# The punch-through optimum of a uniform drift layer, solved for small exponents

I look for the uniform drift layer that blocks a given voltage with the least on-resistance, when breakdown is set by an ionisation integral with coefficient $AE^n$. Thickness and doping are two unknowns and the voltage is one constraint, which leaves one free variable. I take for it the ratio $r$ of the field at the far end of the layer to the peak field. I solve the problem in closed form for $n=2$, the smallest integer exponent that has an optimum, and then for $n=3$ and $n=7$. I compare these solutions with the general statement that the optimum lies at $r=(n-1)/[3(n+1)]$, up to a correction of order $r^n$, and I put numbers to a model layer for 10 kV.

## Premises

1. The layer occupies $0\le x\le W$ and has a uniform density $N$ of fully ionised donors and a constant permittivity $\varepsilon$. An abrupt p⁺ region bounds it at $x=0$ and an n⁺ region at $x=W$. I treat both as ideal contacts that take up no voltage.
2. In the blocking state the depleted material has the charge density $qN$, where $q$ is the elementary charge. $E$ is the magnitude of the field. $V$ is the total potential drop across the layer at breakdown, built-in part included.
3. Electrons and holes share one local effective ionisation coefficient $\alpha=AE^n$, with constants $A>0$ and $n>1$. Breakdown occurs when $\int_0^W\alpha\,dx=1$.
4. In the on-state electrons cross the whole thickness by ohmic drift, with a mobility $\mu$ that is independent of $N$. The resistance times area of the layer, which is what I minimise, is $R=W/(q\mu N)$.

If a layer is thicker than its depletion region at breakdown, its neutral part adds resistance and holds no voltage. I can therefore restrict the search to fully depleted layers. Poisson's equation gives them the linear field

$$E(x)=E_m\left[1-(1-r)\frac{x}{W}\right],\qquad \frac{qN}{\varepsilon}=\frac{E_m(1-r)}{W},\tag{1}$$

with peak field $E_m$ and $r=E(W)/E_m$. The triangular profile $r=0$ is the non-punch-through layer. It is my reference, and its quantities carry the subscript 0. The trapezoids with $0<r<1$ are the punch-through layers, and $r\to1$ is the undoped limit. A star marks the optimum.

## Reduction to one variable

The voltage is the area under the field profile:

$$V=\tfrac12E_mW(1+r).\tag{2}$$

The breakdown criterion, integrated over the profile (1), reads

$$AWE_m^n\,\frac{1-r^{n+1}}{(n+1)(1-r)}=1.\tag{3}$$

I eliminate $W$ with (2) and get

$$\frac{2AV}{n+1}\,E_m^{n-1}\,\frac{1-r^{n+1}}{1-r^2}=1.\tag{4}$$

Equations (1) and (2) also give the thickness, the doping and the resistance in terms of $E_m$ and $r$:

$$W=\frac{2}{1+r}\,\frac{V}{E_m},\qquad N=\frac{\varepsilon E_m^2(1-r^2)}{2qV},\qquad R=\frac{4V^2}{\mu\varepsilon E_m^3(1+r)^2(1-r)}.\tag{5}$$

At $n=1$ equation (4) would reduce to $AV=1$. Every layer would then break down at the same voltage, the peak field would be free, and $R$ in (5) would fall towards zero with rising $E_m$. There is no optimum in that case, which is why premise 3 asks for $n>1$ and why $n=2$ is the smallest integer case.

For $n>1$ equation (4) fixes the peak field. I write it as $E_m=\eta E_0$, with

$$E_0=\left(\frac{n+1}{2AV}\right)^{1/(n-1)},\qquad \eta(r)=\left(\frac{1-r^2}{1-r^{n+1}}\right)^{1/(n-1)}.\tag{6}$$

Since $r^{n+1}<r^2$ for $0<r<1$, the factor $\eta$ is below 1: a punch-through layer breaks down at a lower peak field than the triangular layer of equal voltage. The reference layer has $W_0=2(V/E_0)$, $N_0=\varepsilon E_0^2/(2qV)$ and $R_0=4V^2/(\mu\varepsilon E_0^3)$. Relative to it,

$$\frac{W}{W_0}=\frac{1}{\eta(1+r)},\qquad \frac{N}{N_0}=\eta^2(1-r^2),\qquad \rho(r)\equiv\frac{R}{R_0}=\frac{1}{\eta^3(1+r)^2(1-r)}.\tag{7}$$

The constants $A$, $V$, $\mu$ and $\varepsilon$ have dropped out of $\rho$, so the optimum ratio and the fractional saving are functions of $n$ alone. Equation (7) also shows that $N<N_0$ for every punch-through layer. Any saving has to come from a thickness that falls by a larger fraction than the doping.

## The smallest model: a quadratic coefficient

For $n=2$ a factor $1-r$ cancels in (6), and

$$\eta=\frac{1+r}{1+r+r^2},\qquad \rho=\frac{(1+r+r^2)^3}{(1+r)^5(1-r)}.$$

I introduce $s=r+1/r$, which falls monotonically from infinity at $r=0$ to $s=2$ at $r=1$. It obeys

$$(1\pm r)^2=r(s\pm2),\qquad 1+r+r^2=r(s+1),\qquad r=\tfrac12\left(s-\sqrt{s^2-4}\right).\tag{8}$$

The numerator and the denominator of $\rho$ then each contain a factor $r^3$, which cancels and leaves

$$\rho=\frac{(s+1)^3}{(s+2)^{5/2}(s-2)^{1/2}}.$$

The logarithmic derivative is

$$\frac{d\ln\rho}{ds}=\frac{3}{s+1}-\frac{5}{2(s+2)}-\frac{1}{2(s-2)}=\frac{s-8}{(s+1)(s^2-4)}.$$

It is negative for $2<s<8$ and positive for $s>8$, so $s=8$ is the global minimum. The solution of the smallest model is

$$r_*=4-\sqrt{15},\qquad \rho_*=\frac{9^3}{10^{5/2}\sqrt6},\qquad \eta_*=\frac{5+\sqrt{15}}{9}.\tag{9}$$

In numbers, $r_*$ = 0.1270 and $\rho_*$ = 0.9411, a saving of 5.89 percent. The thickness ratio in (7) becomes $(s+1)/(s+2)=9/10$, and the doping ratio is $\tfrac{20}{81}\sqrt{15}$ = 0.9563. The optimum layer is thus 10 percent thinner than the reference and has 4.37 percent less doping, and its peak field is lower by 1.41 percent.

The expression $(n-1)/[3(n+1)]$ gives $1/9$ here. The closed form lies above this by 0.0159, while $r_*^2$ = 0.0161. The smallest model thus shows an interior minimum, a resistance below the non-punch-through value, and an offset from the simple fraction that is close to $r_*^n$.

## The exponents 3 and 7

For $n=3$ equation (6) gives $\eta^{-2}=1+r^2=rs$, and the same substitution yields

$$\rho=\frac{s^{3/2}}{(s+2)(s-2)^{1/2}},\qquad \frac{d\ln\rho}{ds}=\frac{s-6}{s(s^2-4)}.$$

The minimum is at $s=6$, where

$$r_*=3-2\sqrt2,\qquad \frac{W_*}{W_0}=\frac{\sqrt3}{2},\qquad \frac{N_*}{N_0}=\frac{2\sqrt2}{3},\qquad \rho_*=\frac{3\sqrt6}{8}.\tag{10}$$

Now $r_*$ = 0.1716 and the saving is 8.14 percent. The simple fraction is $1/6$. The offset from it has dropped to 0.00491, to be compared with $r_*^3$ = 0.00505.

For $n=7$ I have $\eta^{-6}=(1+r^2)(1+r^4)=r^3s(s^2-2)$. The powers of $r$ cancel again:

$$\rho=\frac{\sqrt{s(s^2-2)}}{(s+2)\sqrt{s-2}},\qquad \frac{d\ln\rho}{ds}=\frac{s^3-4s^2-2s+4}{s(s^2-2)(s^2-4)}.\tag{11}$$

The cubic in the numerator takes the values $-16$, $4$, $-8$ and $19$ at $s=-2$, $0$, $2$ and $5$. Of its three real roots one therefore lies above 2, and there the derivative changes from negative to positive. The shift $s=\tfrac43+t$ turns the cubic into $t^3-\tfrac{22}{3}t-\tfrac{92}{27}$, and the trigonometric solution for the largest root gives

$$s_*=\frac43+\frac{2\sqrt{22}}{3}\cos\left[\frac13\arccos\frac{23}{11\sqrt{22}}\right].\tag{12}$$

Its value is 4.24914. From (8) and (11) I obtain $r_*$ = 0.250057 and $\rho_*$ = 0.8813. The optimum lies 5.73 × 10⁻⁵ above $1/4$, and its resistance is 11.9 percent below that of the non-punch-through layer.

## The general exponent

### Position of the minimum

For any real $n>1$, equations (6) and (7) give

$$\ln\rho=\frac{3}{n-1}\left[\ln(1-r^{n+1})-\ln(1-r^2)\right]-2\ln(1+r)-\ln(1-r).$$

The last two terms have the derivative $(3r-1)/(1-r^2)$. I add the derivative of the bracket and take out a positive common factor:

$$\frac{d\ln\rho}{dr}=\frac{3(n+1)}{(n-1)(1-r^2)}\,\bigl[f(r)-r_a\bigr],\tag{13}$$

where

$$r_a=\frac{n-1}{3(n+1)},\qquad f(r)=r-\frac{r^n(1-r^2)}{1-r^{n+1}}=\frac{r-r^n}{1-r^{n+1}}.\tag{14}$$

At $r=0$ the derivative (13) equals $-1$ for every $n>1$. A small amount of punch-through therefore lowers the resistance whatever the exponent.

To show that there is a single minimum I put $r=e^{-u}$ with $u>0$, which gives

$$f=\frac{\sinh k_-u}{\sinh k_+u},\qquad k_\pm=\frac{n\pm1}{2},\qquad u\,\frac{d\ln f}{du}=k_-u\coth k_-u-k_+u\coth k_+u.$$

The function $z\coth z$ increases for $z>0$, because its derivative has the sign of $\sinh z\cosh z-z$. Hence $f$ falls with $u$ and rises with $r$. It runs from 0 at $r=0$ to $(n-1)/(n+1)=3r_a$ as $r\to1$, so it crosses $r_a$ once. That crossing is the global minimum of $\rho$, and it satisfies

$$r_*=\frac{n-1}{3(n+1)}+\delta,\qquad \delta=r_*^n\,\frac{1-r_*^2}{1-r_*^{n+1}}.\tag{15}$$

For $n=2$, 3 and 7 the function $f$ is $1/(s+1)$, $1/s$ and $(s^2-1)/(s^3-2s)$. Setting these equal to $1/9$, $1/6$ and $1/4$ returns $s=8$, $s=6$ and the cubic of (11). The three closed forms are thus special cases of (15).

### Size of the correction

The quantity $(1-r^m)/m=\int_r^1t^{m-1}dt$ decreases with $m$. Comparing $m=n-1$ with $m=n+1$, I find $f(r)>r(n-1)/(n+1)=3r\,r_a$. At the optimum $f=r_a$, and so $r_*<1/3$. The fraction that multiplies $r_*^n$ in (15) lies between $1-r_*^2$ and 1, which gives

$$r_a<r_*<\tfrac13,\qquad \tfrac89\,r_*^n<\delta<r_*^n.\tag{16}$$

The correction is positive and of order $r_*^n$, with a coefficient between $8/9$ and 1 for all $n>1$.

Its origin shows when I use (1) to write the criterion (3) as

$$\frac{A\varepsilon E_m^{n+1}}{(n+1)qN}\,\bigl(1-r^{n+1}\bigr)=1.$$

The first factor is the ionisation integral of the full triangle that results from continuing the field line down to zero. The term $r^{n+1}$ is the share of that integral which lies beyond $x=W$ and is cut off by the n⁺ region. If I drop this term, the peak field at breakdown becomes a function of the doping alone, $E_m\propto N^{1/(n+1)}$, and the resistance ratio becomes

$$\tilde\rho(r)=(1+r)^{-(2n+1)/(n-1)}\,(1-r)^{-(n+2)/(n-1)}.$$

The logarithmic derivative of $\tilde\rho$ is $[3(n+1)r-(n-1)]/[(n-1)(1-r^2)]$, so its minimum lies at $r_a$. The offset $\delta$ is therefore the effect of the cut-off tail, and its order is $r^n$ because it comes from the derivative of $r^{n+1}$.

### Depth of the minimum

The minimum value of $\tilde\rho$ is

$$\rho_a=\left[\frac{3(n+1)}{2(2n+1)}\right]^{(2n+1)/(n-1)}\left[\frac{3(n+1)}{2(n+2)}\right]^{(n+2)/(n-1)},\tag{17}$$

which for $n=7$ is $(4/5)^{5/2}(4/3)^{3/2}$. The full ratio is $\rho=\tilde\rho\,(1-r^{n+1})^{3/(n-1)}$. From $\rho_*\le\rho(r_a)<\rho_a$ on one side and $\tilde\rho(r_*)>\rho_a$ on the other I get

$$\rho_a\,\bigl(1-r_*^{n+1}\bigr)^{3/(n-1)}<\rho_*<\rho_a.\tag{18}$$

Formula (17) thus understates the saving, by an amount that at fixed $n$ is bounded by a term of order $r_*^{n+1}$.

The table compares the general formulas with the full solutions. The rows for $n=2$, 3 and 7 use the closed forms (9) to (12). The rows for $n=5$ and 10 use numerical roots of $f(r)=r_a$.

| $n$ | $r_a$ | $r_*$ | $\delta$ | $\delta/r_*^n$ | $\rho_a$ | $\rho_*$ |
|---|---|---|---|---|---|---|
| 2 | 1/9 | 0.127017 | 0.0159 | 0.986 | 0.945851 | 0.941135 |
| 3 | 1/6 | 0.171573 | 0.00491 | 0.971 | 0.919686 | 0.918559 |
| 5 | 2/9 | 0.222743 | 5.21 × 10⁻⁴ | 0.951 | 0.894005 | 0.893923 |
| 7 | 1/4 | 0.250057 | 5.73 × 10⁻⁵ | 0.937 | 0.881319 | 0.881312 |
| 10 | 3/11 | 0.272729 | 2.11 × 10⁻⁶ | 0.926 | 0.871006 | 0.871006 |

The fifth column stays between $8/9$ and 1, as (16) requires. The fraction $r_a$ falls short of $r_*$ by 12.5 percent in the smallest model and by 0.023 percent at $n=7$.

### The limit of a fixed breakdown field

As $n\to\infty$ the factor $\eta$ tends to 1, so that all layers break down at the same peak field. The ratio in (7) becomes $1/[(1+r)^2(1-r)]$, whose minimum is $27/32$ at $r=1/3$. These are also the limits of $\rho_a$ and $r_a$. At finite $n$ the additional factor $\eta^{-3}$ exceeds 1, so the saving is less than $5/32$ for every finite exponent.

The passage to a fixed breakdown field can be followed in the figure, where I plot the ratio $\rho(r)$ of (7), at fixed voltage, for $n=2$, 3 and 7 and for $n\to\infty$. All four curves leave the non-punch-through value 1 with the slope $-1$, and those for finite $n$ lie above the limiting curve by the factor $\eta^{-3}$. As $n$ grows, the minimum deepens and moves to the right, from $\rho_*$ = 0.941 at $r_*$ = 0.127 for $n=2$ towards $27/32$ at $r=1/3$.

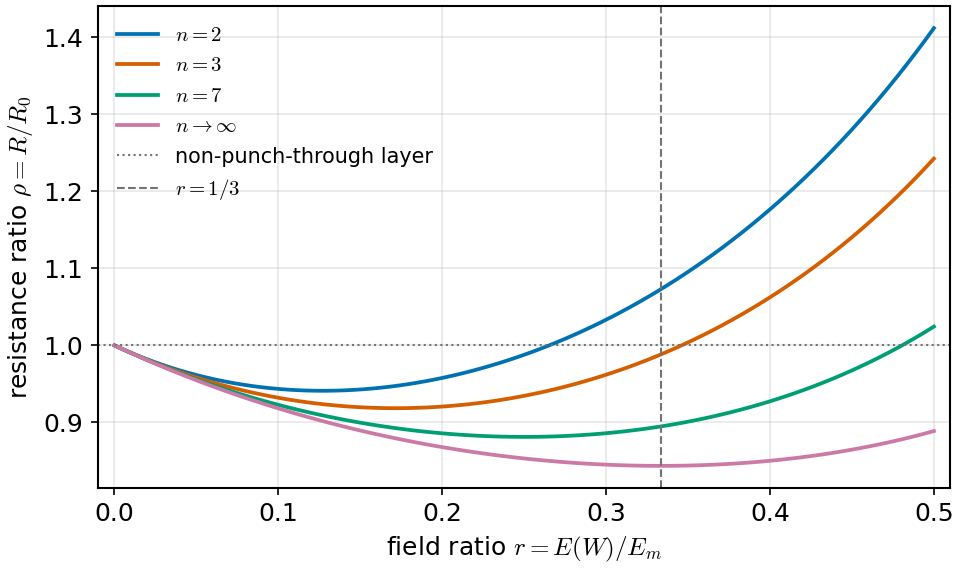

At $n=7$ the optimum splits into a shape factor $1/[(1+r_*)^2(1-r_*)]$ = 0.8533 and a field penalty $\eta_*^{-3}$ = 1.033. A layer built with $r=1/3$ under the $n=7$ criterion has a resistance 1.5 percent above the minimum. The resistance stays within 1 percent of the minimum for $r$ between 0.181 and 0.318.

## Numbers for a 10 kV layer

I take a model wide-gap layer in the role of a 4H-SiC drift region, with $V$ = 10 kV. All its material parameters are assumed, and the results below belong to the model. The assumed relative permittivity is 10 and the assumed mobility is 1000 cm²/(V s). To have something to fit, I assume the ionisation law

$$\alpha_C(E)=a\,e^{-b/E},$$

with assumed constants $a$ = 1.0 × 10⁶ cm⁻¹ and $b$ = 14 MV/cm. I fit the power law by matching the value and the logarithmic slope of $\alpha_C$ at a field $E_f$:

$$n=\frac{b}{E_f},\qquad A=\frac{a\,e^{-n}}{E_f^{\,n}}.\tag{19}$$

A lower fit field gives a larger exponent. I choose $E_f$ = 2 MV/cm, low compared with $b$, which gives $n=7$ and $\alpha_C(E_f)$ = 912 cm⁻¹. Equations (5), (6) and (12) then yield the two layers.

| Quantity | Non-punch-through | Optimum |
|---|---|---|
| Peak field (MV/cm) | 1.957 | 1.936 |
| Field at $x=W$ (MV/cm) | 0 | 0.484 |
| Thickness (µm) | 102.2 | 82.6 |
| Doping (cm⁻³) | 1.06 × 10¹⁵ | 9.71 × 10¹⁴ |
| Resistance times area (Ω cm²) | 0.0603 | 0.0531 |

Both peak fields lie within 5 percent of $E_f$, so the fit is made at the fields where these layers ionise most strongly. The optimum is 19.1 percent thinner than the reference and has 8.25 percent less doping. Together these changes give the saving of 11.9 percent.

### Dependence on the fit field

I repeat the design with one higher and one lower fit field, keeping $a$ and $b$. The last column is the excess resistance of a layer with $r=1/4$ over the optimum for that row's exponent.

| $E_f$ (MV/cm) | $n$ | $r_*$ | Saving (%) | $R_*$ (Ω cm²) | Excess at $r=1/4$ (%) |
|---|---|---|---|---|---|
| 2.8 | 5 | 0.223 | 10.6 | 0.0877 | 0.18 |
| 2 | 7 | 0.250 | 11.9 | 0.0531 | 0 |
| 1.4 | 10 | 0.273 | 12.9 | 0.0558 | 0.10 |

The choice $r=1/4$ costs less than 1 percent in all three rows. The absolute resistance is more sensitive to the fit, because it carries the factor $E_0^{-3}$: the first row exceeds the second by a factor of 1.65.

### Return to the exponential law

With $y=E/E_f$, the fit (19) obeys

$$\ln\frac{AE^n}{\alpha_C(E)}=n\left(\ln y-1+\frac1y\right)\ge0,$$

since the bracket has its minimum, zero, at $y=1$. The fitted power law lies on or above the exponential law at every field. A layer designed with it therefore has an ionisation integral below 1 under $\alpha_C$ at the design voltage. For the $n=7$ optimum that integral is 0.881.

To compare layers that both reach breakdown under $\alpha_C$, I integrate $\alpha_C$ over the profile (1) and eliminate $W$ with (2). In terms of the exponential integral $\mathcal E_2(z)=\int_1^\infty t^{-2}e^{-zt}\,dt$, the criterion becomes

$$\frac{2aV}{E_m(1-r^2)}\left[\mathcal E_2\!\left(\frac{b}{E_m}\right)-r\,\mathcal E_2\!\left(\frac{b}{rE_m}\right)\right]=1,\tag{20}$$

where the second term in the bracket vanishes at $r=0$. The root of (20) next to $E_f$ is $E_m$ = 1.990 MV/cm for the triangular layer and 1.971 MV/cm for the ratio $r_*$ of the $n=7$ solution. By (5) the resistances are 0.0573 and 0.0503 Ω cm². The field ratio found from the power law thus saves 12.2 percent under the exponential law, against 11.9 percent under the fit itself.